# Electron flips in the $m$-dependent EPR widths of a tumbling complex

A tumbling complex with $S=1/2$, nuclear spin $I$ and coaxial axial $g$ and $A$ tensors has, in fixed field $B_0$, one EPR line for each nuclear projection $m$. With rotational correlation time $\tau$, its width is

$$\frac{1}{T_2}=\tau\left\{\frac{4}{45}(\Delta\gamma B_0+\Delta A\,m)^2+\frac{\Delta A^2}{30}\,[I(I+1)-m^2]\right\}. \tag{1}$$

Here $\Delta\gamma=\mu_B(g_\parallel-g_\perp)/\hbar$, and $\Delta A=A_\parallel-A_\perp$ is in rad/s. For a Lorentzian line, $1/T_2$ is the half width at half height in angular frequency. The comments below examine one premise of (1): that motion does not flip the electron spin.

### Comment 1. On "the anisotropic part of the Hamiltonian"

Let $\mathbf n$ be the common tensor axis and let $\mathbf B_0$ lie along $z$. Leaving out the nuclear Zeeman term,

$$\mathcal H/\hbar=\omega_0S_z+a\,\mathbf S\cdot\mathbf I+V(t),$$

$$V=\Delta\gamma B_0\left[n_z(\mathbf n\cdot\mathbf S)-\tfrac13S_z\right]+\Delta A\left[(\mathbf n\cdot\mathbf S)(\mathbf n\cdot\mathbf I)-\tfrac13\mathbf S\cdot\mathbf I\right].$$

The isotropic constants are $\omega_0=\mu_B(g_\parallel+2g_\perp)B_0/(3\hbar)$ and $a=(A_\parallel+2A_\perp)/3$. With $c=\cos\theta$, $s=\sin\theta$ and azimuth $\varphi$ for $\mathbf n$, the terms fall into three classes:

| Class | Terms of $V$ |
|---|---|
| secular | $(c^2-\tfrac13)(\Delta\gamma B_0+\Delta A\,I_z)S_z$ |
| pseudosecular | $\tfrac12\Delta A\,sc\,S_z(I_+e^{-i\varphi}+I_-e^{i\varphi})$ |
| nonsecular | all terms with $S_+$ or $S_-$ |

Formula (1) keeps the first two classes. The nonsecular class is

$$\tfrac12sc\,(\Delta\gamma B_0+\Delta A\,I_z)S_+e^{-i\varphi}+\tfrac14\Delta A\,s^2S_+I_+e^{-2i\varphi}-\tfrac14\Delta A\,(c^2-\tfrac13)S_+I_-$$

plus its Hermitian conjugate. The last coefficient follows from $s^2/4-1/6=-(c^2-1/3)/4$.

### Comment 2. On "the width follows from second-order theory"

Take the coherence between $|+,m\rangle$ and $|-,m\rangle$. Four premises are used:

- The fluctuations are small on the scale $1/\tau$.
- The motion is classical and isotropic, and second-rank functions of $\mathbf n$ decay as $e^{-t/\tau}$.
- The lines are resolved, so that transfer of coherence between them drops out.
- All results are taken to zeroth order in $|a|/\omega_0$. The states are then products, and every electron flip has frequency $\omega_0$.

Redfield theory gives

$$\frac1{T_2}=\int_0^\infty\langle\delta\omega(0)\,\delta\omega(t)\rangle\,dt+\frac12\sum_k\left(W_{+m\to k}+W_{-m\to k}\right),$$

where $\delta\omega$ is the fluctuation of the transition frequency. The rates are

$$W_{j\to k}=2\,\langle|V_{jk}|^2\rangle\,\frac{\tau}{1+\omega_{jk}^2\tau^2},$$

because $\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\tau/(1+\omega^2\tau^2)$. The factor $1/2$ says that a coherence loses amplitude at half the summed departure rates of its two states.

### Comment 3. On "4/45 and 1/30"

The averages over the sphere are

$$\langle(c^2-\tfrac13)^2\rangle=\frac4{45},\qquad\langle s^2c^2\rangle=\frac2{15},\qquad\langle s^4\rangle=\frac8{15}.$$

The secular part shifts the transition frequency by $(c^2-\frac13)(\Delta\gamma B_0+\Delta A\,m)$, which gives the first term of (1).

For the pseudosecular part, the squared matrix elements of $I_+$ and $I_-$ add up to $2[I(I+1)-m^2]$. Each electron state therefore departs at the rate

$$2\tau\cdot\frac{\Delta A^2}{16}\cdot\frac2{15}\cdot2\,[I(I+1)-m^2]=\frac{\tau\Delta A^2}{30}\,[I(I+1)-m^2].$$

Half the sum for the two states is the second term of (1). The nuclear flip frequency is $|a|/2$, and its square times $\tau^2$ has been neglected against 1.

### Comment 4. On "nonsecular terms are dropped"

This is where the premise enters. Each electron flip carries the factor

$$u=\frac1{1+\omega_0^2\tau^2}$$

relative to the zero-frequency terms. Dropping the flips means setting $u=0$, which is the limit $\omega_0\tau\to\infty$. Fast tumbling in the sense of Comment 2 does not imply this limit: it compares $\tau$ with the anisotropies, whereas $u$ compares $\tau$ with the Larmor frequency.

### Comment 5. The missing term, derived

Write $D=\Delta\gamma B_0+\Delta A\,m$. The mean squared matrix elements for leaving the two states are:

| Flip | From $\lvert+,m\rangle$ | From $\lvert-,m\rangle$ |
|---|---|---|
| $m$ unchanged | $D^2/30$ | $D^2/30$ |
| opposite flips | $\frac{\Delta A^2}{180}[I(I+1)-m(m+1)]$ | $\frac{\Delta A^2}{180}[I(I+1)-m(m-1)]$ |
| parallel flips | $\frac{\Delta A^2}{30}[I(I+1)-m(m-1)]$ | $\frac{\Delta A^2}{30}[I(I+1)-m(m+1)]$ |

The terms linear in $m$ from the ladder operators cancel between the two columns. Multiplying the sum of all six entries by $\frac12\cdot2\tau u$ gives

$$\delta\!\left(\frac1{T_2}\right)=\tau u\left\{\frac{D^2}{15}+\frac{7\,\Delta A^2}{90}\,[I(I+1)-m^2]\right\}. \tag{2}$$

For $\omega_0\tau\gg1$, $u$ tends to $1/(\omega_0\tau)^2$. The first correction is then proportional to $1/(\omega_0^2\tau)$, while (1) is proportional to $\tau$. At any $\tau$ the prefactor obeys $\tau u\le1/(2\omega_0)$, because

$$\frac1{2\omega_0}-\tau u=\frac{(1-\omega_0\tau)^2}{2\omega_0(1+\omega_0^2\tau^2)}\ge0.$$

### Comment 6. On "the width is $A+Bm+Cm^2$"

The quadratic form survives. Here $A$ without a subscript is the constant term of the width. Adding (2) to (1) gives

$$A=\tau\left[\left(\frac4{45}+\frac u{15}\right)(\Delta\gamma B_0)^2+\left(\frac1{30}+\frac{7u}{90}\right)I(I+1)\Delta A^2\right],$$

$$B=\frac8{45}\,\Delta\gamma B_0\,\Delta A\,\tau\left(1+\frac{3u}4\right),\qquad C=\frac{\Delta A^2\tau}{18}\left(1-\frac u5\right).$$

The coefficient $B$ grows in magnitude and keeps its sign. The coefficient $C$ shrinks, because $\frac1{15}-\frac7{90}=-\frac1{90}$: the flips without nuclear change add curvature, and the flips with nuclear change remove slightly more.

Line by line, (2) multiplies the secular width by $1+\frac34u$ and the pseudosecular width by $1+\frac73u$. The fractional correction of every line therefore lies between $\frac34u$ and $\frac73u$. It is nearer the upper end where $D$ is small.

### Comment 7. The size for a vanadyl model in a toluene-like liquid

Let a model complex with assumed $I=7/2$ stand for vanadyl acetylacetonate in toluene. The assumed parameters are:

| Parameter | Value |
|---|---|
| $g_\parallel$, $g_\perp$ | 1.95, 1.98 |
| $A_\parallel/2\pi$ | −500 MHz |
| $A_\perp/2\pi$ | −180 MHz |
| $B_0$ | 0.34 T |
| $\tau$ | 40 ps |

These give $\omega_0\tau=$ 2.36 and $u=$ 0.153. The limiting form $1/(\omega_0\tau)^2$ would give 0.180, so the full $u$ is kept. Four of the eight lines then have these widths:

| $m$ | $1/T_2$ from (1), s⁻¹ | Added by (2), s⁻¹ | Increase, % |
|---|---|---|---|
| $-7/2$ | 1.53 × 10⁸ | 2.21 × 10⁷ | 14.4 |
| $-1/2$ | 8.36 × 10⁷ | 2.98 × 10⁷ | 35.6 |
| $+1/2$ | 9.64 × 10⁷ | 3.12 × 10⁷ | 32.4 |
| $+7/2$ | 2.43 × 10⁸ | 3.23 × 10⁷ | 13.3 |

The fractional increase is larger for the two central lines than for the two outer ones. At $m=-1/2$ the $g$ and hyperfine contributions to $D$ nearly cancel, and the increase comes close to its upper bound of 35.6 %.

Three premises of Comment 2, and the neglect made in Comment 3, can be checked with the same parameters:

- The root-mean-square secular fluctuation times $\tau$ is 0.0946 at $m=7/2$.
- The line spacing $|a|$ is 6.55 times the corrected width at $m=7/2$.
- The neglected $(a\tau/2)^2$ of the nuclear flips is 0.00130.
- The ratio $|a|/\omega_0$ is 0.0306. Terms of this relative order are set aside in (1) as well as in (2).

The last premise also bears on $u$. With $\omega_0+am$ in place of $\omega_0$, the flip that leaves $m$ unchanged would have $u=$ 0.128 at $m=-7/2$ and 0.184 at $m=+7/2$. The table is the result with one common $\omega_0$.

The plot below shows the width of the $m=-1/2$ line and its two parts against $\tau$, with all other parameters of the model held fixed. The flip-free width (1) grows in proportion to $\tau$, whereas the part added by (2) peaks at $\omega_0\tau=1$ and then falls. Below $\tau=$ 19.6 ps the added part is the larger of the two.

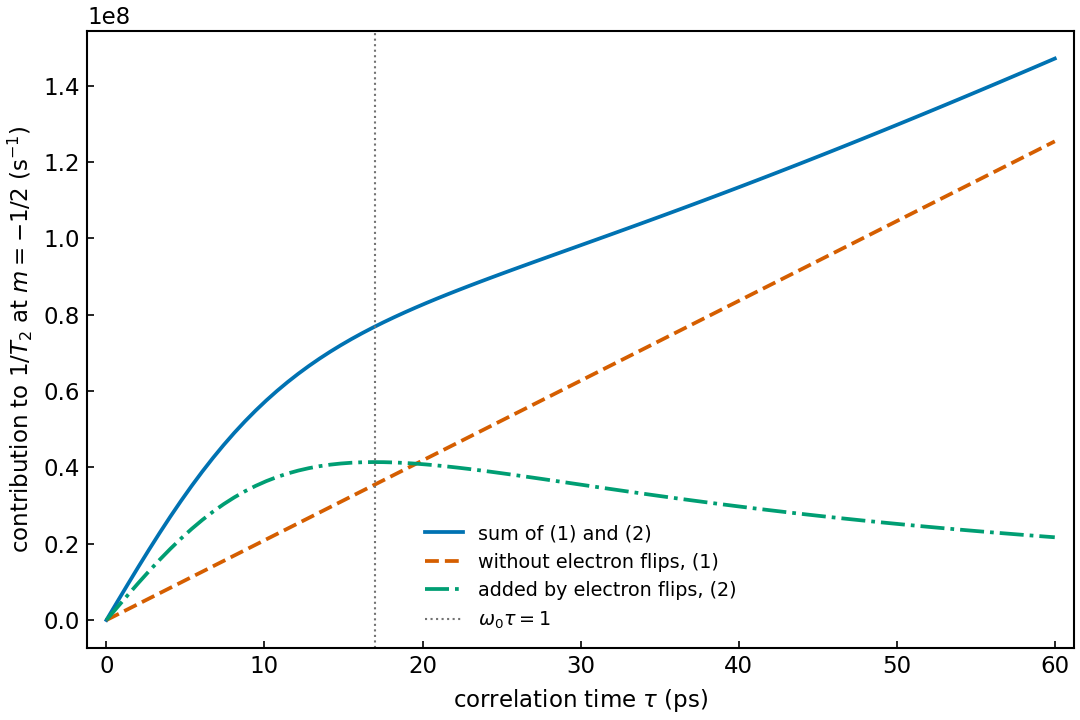

### Comment 8. On "the correlation time follows from $B$ or from $C$"

Suppose the anisotropies are known and the widths obey (1) plus (2). Reading $B$ and $C$ with the flip-free formulas returns two apparent times,

$$\tau_B=\tau\left(1+\frac{3u}4\right),\qquad\tau_C=\tau\left(1-\frac u5\right).$$

In the model they are 44.6 ps and 38.8 ps, although the widths were computed with a single time of 40 ps. The disagreement comes from the dropped flips.

If $\tau_B$ is then put into the flip-free constant term, the $(\Delta\gamma B_0)^2$ parts match and a surplus remains:

$$A-A_{u=0}(\tau_B)=\left(\frac7{90}-\frac1{40}\right)I(I+1)\Delta A^2\tau u=\frac{19}{360}\,I(I+1)\,\Delta A^2\,\tau u.$$

The surplus is positive and the same for every line. In the model it is 2.05 × 10⁷ s⁻¹, or 17.3 % of $A$. An analysis with (1) that takes $\tau$ from $B$ and allows a free constant width would assign this amount to a separate, $m$-independent broadening, although it comes from the same tumbling.